\section*{Time of first edge formation on an ion-eroded profile}

\textbf{Student:} The claim concerns a smooth profile $h(x,t)$ that a vertical ion beam erodes according to
\begin{equation}
h_t=-V(p),\qquad p=h_x,\qquad V(p)=\frac{J\,Y(p)}{n}.
\label{erosion}
\end{equation}
With the initial slope $p_0(x)$, it says that the first edge forms at
\begin{equation}
t_e=\frac{1}{M},\qquad M=\max_x\left[-V''(p_0)\,\frac{dp_0}{dx}\right],
\label{result}
\end{equation}
provided that $M>0$. I already object to the first line. A surface recedes along its normal, and a tilted surface collects fewer ions per unit of its own area. Where is the cosine?

\textbf{Lecturer:} It cancels. Measure $h$ upward and let $J$ be the number of ions per unit time and per unit area perpendicular to the beam. If the surface normal makes the angle $\theta$ with the vertical, then $p=\tan\theta$, and the tilted surface receives $J\cos\theta$ per unit of its own area. Each ion removes $Y$ formula units of SiO$_2$, and the solid holds $n$ formula units per unit volume. The speed along the normal is therefore $JY\cos\theta/n$. A surface that recedes along its normal at speed $v_n$ loses height at fixed $x$ at the rate $v_n/\cos\theta$. The two cosines cancel, which leaves $JY/n$.

\textbf{Student:} And what counts as an edge? A rounded step has a finite radius everywhere. At which moment do you stop calling it rounded?

\textbf{Lecturer:} When the curvature $h_{xx}$ first becomes infinite somewhere. That is the convention for $t_e$. We shall see that the slope is still continuous at that moment and that a corner of finite angle belongs to later times.

\textbf{Student:} State the premises before you differentiate anything.

\textbf{Lecturer:} The initial height has a continuous second derivative, and its slopes lie in a closed, bounded interval. On that interval $V$ has a continuous second derivative. The maximum $M$ is attained. Primes on $V$ mean derivatives with respect to slope, and $p_0'$ means $dp_0/dx$.

\subsection*{First derivation: following a slope through space}

\textbf{Lecturer:} Suppose that $h$ has continuous second derivatives up to some time. Differentiate (\ref{erosion}) with respect to $x$ and exchange the order of the mixed derivatives:
\begin{equation}
p_t+V'(p)\,p_x=0.
\label{slope}
\end{equation}
Now choose a path $x(t)$ with $dx/dt=V'(p)$. Along it,
\begin{equation}
\frac{dp}{dt}=p_t+\frac{dx}{dt}\,p_x=p_t+V'(p)\,p_x=0 .
\end{equation}
The slope on the path stays at its starting value. The speed $V'(p)$ is then constant too, so the path is a straight line in the $(x,t)$ plane:
\begin{equation}
x=x_0+t\,V'(p_0(x_0)).
\label{path}
\end{equation}

\textbf{Student:} But the ions come straight down. Nothing pushes the oxide sideways, and yet you have given it a horizontal speed.

\textbf{Lecturer:} The oxide has no horizontal speed. What moves is the place at which a given slope is found. Take neighbouring points on a bend. They lose height at different rates, so the slope at each fixed $x$ changes, and the old value turns up at a shifted $x$. Equation (\ref{slope}) expresses that shift.

\textbf{Student:} Fine. Two paths with different speeds can meet. How do you get the earliest meeting without checking every pair?

\textbf{Lecturer:} By looking at how the map from $x_0$ to $x$ stretches a short interval. Differentiate (\ref{path}) at fixed time:
\begin{equation}
\frac{\partial x}{\partial x_0}=1+t\,V''(p_0)\,p_0'(x_0).
\label{stretch}
\end{equation}
By the definition of $M$, the product $V''p_0'$ is nowhere less than $-M$, so the right-hand side is at least $1-tM$. If $M>0$ and $t<1/M$, it is positive for every $x_0$. The map is then strictly increasing. It also covers the whole axis, because the shift $tV'$ is bounded. Each $x$ receives exactly one path.

\textbf{Student:} That shows that the slopes can be laid out without a clash. It doesn't show that a height with those slopes obeys (\ref{erosion}).

\textbf{Lecturer:} Then let us build the height. Along a path, $h$ should change at the rate $h_t+h_x\,dx/dt=-V+pV'$, which is constant. Define
\begin{equation}
h=h_0(x_0)+t\left[p_0V'(p_0)-V(p_0)\right]
\label{height}
\end{equation}
at the position (\ref{path}). Differentiating with respect to $x_0$, the terms with $V'p_0'$ cancel, and
\begin{equation}
\frac{\partial h}{\partial x_0}=p_0\left[1+tV''(p_0)p_0'\right]=p_0\,\frac{\partial x}{\partial x_0}.
\end{equation}
Hence $h_x=p_0$, as required. Differentiating (\ref{height}) with respect to $t$ at fixed $x_0$ gives $p_0V'-V$. By the chain rule this equals $h_t+p_0V'$, so $h_t=-V$. The smooth profile exists up to $1/M$.

\textbf{Student:} And why does it end there? Perhaps the solution survives the moment when your bound $1-tM$ reaches zero.

\textbf{Lecturer:} Calculate the curvature. Since $p$ equals $p_0(x_0)$,
\begin{equation}
h_{xx}=\frac{p_0'}{\partial x/\partial x_0}=\frac{p_0'}{1+t\,V''(p_0)\,p_0'} .
\label{curvature}
\end{equation}
Let $x_*$ be a point where the maximum is attained. There $V''p_0'=-M$, and the denominator is $1-tM$. The numerator is not zero, because $p_0'(x_*)=0$ would give $M=0$. As $t$ approaches $1/M$ from below, the curvature on this path grows without bound. Any smooth solution has to follow these paths, so none can reach $t=1/M$ with finite curvature. This proves (\ref{result}).

\textbf{Student:} You take a maximum to find the earliest time. Shouldn't an earliest time be a minimum?

\textbf{Lecturer:} It is the minimum of the individual times. A path with $-V''p_0'>0$ has its own time $1/(-V''p_0')$ at which (\ref{curvature}) would diverge. The smallest of these reciprocals belongs to the largest denominator. Paths on which $-V''p_0'$ is zero or negative have no such positive time.

\textbf{Student:} So if $M$ is zero or negative, nothing happens?

\textbf{Lecturer:} Then (\ref{stretch}) is at least 1 for every $t>0$, and the profile stays smooth under (\ref{erosion}) for all later times.

\subsection*{Second derivation: following tangent lines at fixed slope}

\textbf{Student:} I distrust a proof that I have seen once. Can you get the time without travelling along paths?

\textbf{Lecturer:} Yes. We make slope the independent variable and describe the profile by its tangent lines. Cut the initial profile at its inflection points, where $p_0'=0$, and suppose that there are finitely many of them. On each arc between cuts, $p_0$ is strictly monotonic, so position is a function $X_0(p)$ of slope. The tangent line with slope $p$ is
\begin{equation}
z=p\,x-G_0(p),\qquad G_0(p)=p\,X_0(p)-h_0(X_0(p)).
\end{equation}
Its height at $x=0$ is $-G_0$. Differentiate, using $h_0'(X_0)=p$:
\begin{equation}
G_0'=X_0+pX_0'-pX_0'=X_0,\qquad G_0''=\frac{dX_0}{dp}=\frac{1}{p_0'} .
\label{legendre}
\end{equation}

\textbf{Student:} And how does a tangent line erode? It isn't made of oxide.

\textbf{Lecturer:} Consider a plane oxide surface of slope $p$. By (\ref{erosion}) it sinks at the rate $V(p)$ and keeps its slope. That suggests letting every tangent line sink in the same way:
\begin{equation}
G(p,t)=G_0(p)+t\,V(p).
\label{lines}
\end{equation}
We now prove that the curve touched by these lines is the eroded profile. Define its points by
\begin{equation}
X=\frac{\partial G}{\partial p},\qquad H=p\,X-G .
\end{equation}
For small changes of $p$ and $t$,
\begin{equation}
dH=X\,dp+p\,dX-\frac{\partial G}{\partial p}\,dp-V\,dt=p\,dX-V\,dt .
\end{equation}
The first and third terms cancel. Read as a height over position, $H$ has $H_x=p$ and $H_t=-V(p)$. This is (\ref{erosion}).

\textbf{Student:} That reading needs $X$ to determine $p$. What if two slopes land on the same $X$?

\textbf{Lecturer:} That is the condition which fixes the time. From (\ref{legendre}) and (\ref{lines}),
\begin{equation}
\frac{\partial X}{\partial p}=\frac{\partial^2 G}{\partial p^2}=\frac{1}{p_0'}+t\,V''(p)=\frac{1+t\,V''(p)\,p_0'}{p_0'} ,
\label{width}
\end{equation}
with $p_0'$ taken at $X_0(p)$. This is the reciprocal of the curvature, and it is linear in time. For $M>0$ and $t<1/M$ the numerator is positive, so $X$ remains monotonic on each arc and determines $p$.

\textbf{Student:} You cut the profile. Who says the pieces still fit?

\textbf{Lecturer:} Take an inflection point at $x_i$ with slope $p_i$ and height $h_i$. From both sides, $G_0$ tends to $p_ix_i-h_i$ and $G_0'$ tends to $x_i$. So at later times both arcs end at the same $X=x_i+tV'(p_i)$ and the same $H$. Near the cut $p_0'$ tends to zero, the numerator in (\ref{width}) tends to 1, and the curvature tends to zero from both sides. The arcs join with continuous slope and curvature. The outer arcs still reach to infinity, because $tV'$ is bounded.

\textbf{Student:} And at $t=1/M$?

\textbf{Lecturer:} At the slope $p_*$ where the maximum is attained, (\ref{width}) tends to zero. A small range of slopes near $p_*$ is squeezed into a width that vanishes faster than the range itself, which is infinite curvature. The point lies inside an arc, because $M>0$ requires $p_0'\neq0$ there. For given initial data, (\ref{erosion}) has at most one solution with continuous second derivatives and bounded slopes. The curve built from the lines is that solution, so no other smooth profile can avoid the divergence. The time is again $1/M$.

\textbf{Student:} Isn't this the first proof in different clothes? You even recovered $X=X_0+tV'$.

\textbf{Lecturer:} That relation came out as a consequence. The first proof turns the height equation into a transport equation for slope and solves it along paths. The second never writes that transport equation. It adds $tV(p)$ to a function of slope and takes two derivatives.

\subsection*{What each route assumes}

\textbf{Student:} Then separate the assumptions. Which belong to the oxide, and which to the mathematics?

\textbf{Lecturer:} Both routes take (\ref{erosion}) as given. That means a uniform vertical beam, a profile that varies in one horizontal direction, and a yield fixed by the local slope alone. Shadowing, redeposition, reflected ions and a dependence of the yield on curvature are left out. Both also use the smoothness and boundedness stated at the start, and the attained maximum.

The first route adds nothing to this list. It allows straight segments and any number of inflection points, because it never divides by $p_0'$ before the edge forms. Its proof that smoothness ends uses the fact that every smooth solution follows the paths.

The second route divides by $p_0'$. As written, it therefore needs finitely many inflection points and no straight segments. It also relies on the uniqueness theorem for smooth solutions, which I quoted rather than proved.

\subsection*{A rounded SiO$_2$ step}

\textbf{Student:} Give me a step and a time in seconds.

\textbf{Lecturer:} Let Ar$^+$ ions of 1000 eV arrive with a flux of 10¹⁵ cm$^{-2}$\,s$^{-1}$ on a model step that rises to the right:
\begin{equation}
h_0=S\,w\tanh\frac{x}{w},\qquad p_0=\frac{S}{\cosh^2(x/w)} .
\end{equation}
Take $w=50$ nm and a largest slope $S=1$. The total height is $2Sw=100$ nm. For the yield at this ion energy I assume
\begin{equation}
Y=Y_0\,(1+a\,p^2)
\label{yield}
\end{equation}
on the slopes present, with assumed values $Y_0=0.4$ formula units per ion and $a=0.8$. The density $n=2.2 \times 10^{22}$ cm$^{-3}$ is assumed as well. The resulting times belong to this model.

\textbf{Student:} Which side sharpens? By symmetry I would expect both.

\textbf{Lecturer:} The height is antisymmetric about the centre, but the motion of slopes is not. Write $v_0=JY_0/n$ for the erosion speed of flat ground. Then $V''=2av_0$ is positive, and an edge needs $p_0'<0$. That is the upper rounding, at $x>0$. Slopes move to the right at $2av_0p$, so the steep middle catches up with the gentler top and draws away from the foot.

With $\tau=\tanh(x/w)$ the quantity to maximise is
\begin{equation}
-V''p_0'=\frac{4aSv_0}{w}\,\tau(1-\tau^2).
\end{equation}
Its derivative vanishes at $\tau=1/\sqrt3$, where $\tau(1-\tau^2)=2/(3\sqrt3)$. Therefore
\begin{equation}
t_e=\frac{3\sqrt3\,w}{8\,a\,S\,v_0}.
\label{time}
\end{equation}
Here $v_0=0.182$ nm/s and $t_e=223$ s. By then the flat ground has lost $v_0t_e=40.6$ nm.

\textbf{Student:} Doubling the flux halves the time. Does it also move the edge?

\textbf{Lecturer:} No. The edge starts at slope $S(1-\tau^2)=2S/3$. Put this slope and (\ref{time}) into (\ref{path}):
\begin{equation}
x_e=w\left[\mathrm{artanh}\frac{1}{\sqrt3}+\frac{\sqrt3}{2}\right].
\end{equation}
The flux, the density and both yield parameters have cancelled. For this step $x_e=76.2$ nm.

\textbf{Student:} Your yield keeps bending upward. Suppose it levels off towards steep slopes. Surely the foot stays round as long as the yield still rises?

\textbf{Lecturer:} Let us test that. Replace (\ref{yield}) by $Y=Y_0(1+ap^2-bp^4)$ with an assumed $b=0.3$. The yield rises with slope as long as $p^2<a/(2b)$, which holds on the whole step. But
\begin{equation}
V''=2v_0\,(a-6b\,p^2)
\end{equation}
changes sign at $p=\sqrt{a/(6b)}=0.667$, a slope that the step contains. Above it $V''$ is negative, and an edge needs $p_0'>0$, which is found on the lower half. So there are two candidates:
\begin{equation}
-V''p_0'=\frac{4Sv_0}{w}\,(a-6b\,p_0^2)\,\tau(1-\tau^2).
\end{equation}
Its largest value on the upper half corresponds to 420 s. Its largest value on the lower half corresponds to 364 s, at slope 0.913. The lower half wins, although the yield rises throughout.

The coefficient $b$ is varied in the plot of the two candidate times, with $a=0.8$, $S=1$, $w=50$ nm and $v_0=0.182$ nm/s held fixed. As $b$ grows, the time for the upper half rises slowly and that for the lower half falls steeply. The curves cross a little below $b=0.3$, and there the first edge changes from the upper half to the lower.

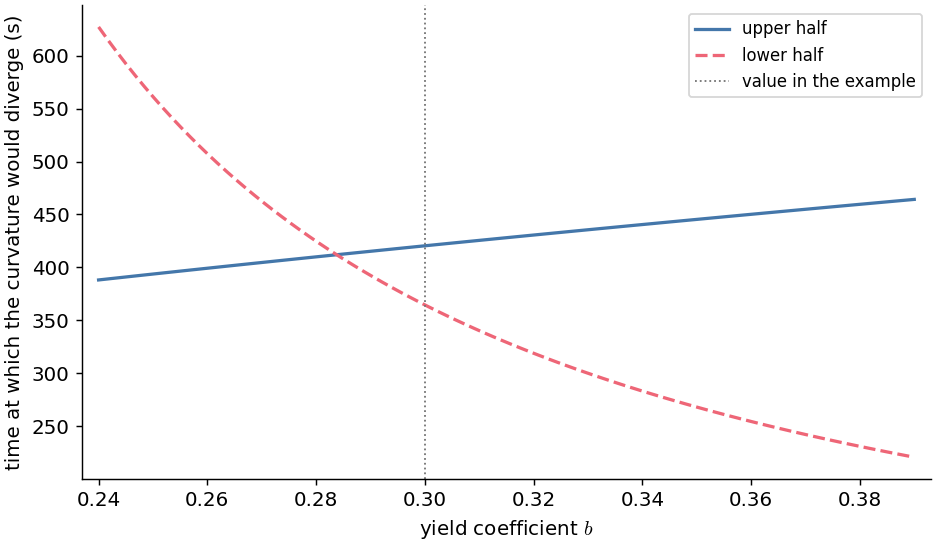

\textbf{Student:} So I was watching the sign of the wrong derivative.

\textbf{Lecturer:} Yes. The sign of $V'$ sets the direction in which a slope travels. The sign of $V''$, together with that of $p_0'$, decides whether neighbouring slopes converge.

\subsection*{From infinite curvature to a corner}

\textbf{Student:} You still owe me the corner. At $t_e$ you have infinite curvature, but is there an angle?

\textbf{Lecturer:} Not yet. Suppose that the maximum is attained at isolated points. At $t_e$ the stretch (\ref{stretch}) is zero at those points and positive elsewhere, so the map is still strictly increasing. The slope is a continuous function of $x$, and no angle has opened.

For $t>t_e$ the stretch is negative near $x_*$. The map still runs from $-\infty$ to $+\infty$, so some positions receive at least three paths. Their slopes differ, because paths with equal slopes are parallel. A single-valued height that passes continuously from one of these branches to another has a corner at the junction.

\textbf{Student:} And where does that corner go? Neither slope's own path can be right.

\textbf{Lecturer:} Let the corner be at $s(t)$, with slopes $p_-$ and $p_+$ on its two sides. Its height must change at the same rate whichever side we use:
\begin{equation}
p_-\frac{ds}{dt}-V(p_-)=p_+\frac{ds}{dt}-V(p_+).
\end{equation}
Solving for the speed,
\begin{equation}
\frac{ds}{dt}=\frac{V(p_+)-V(p_-)}{p_+-p_-}.
\end{equation}
As the two slopes approach a common value $p_*$, this tends to $V'(p_*)$. The corner therefore starts with the speed of the path on which the curvature diverged.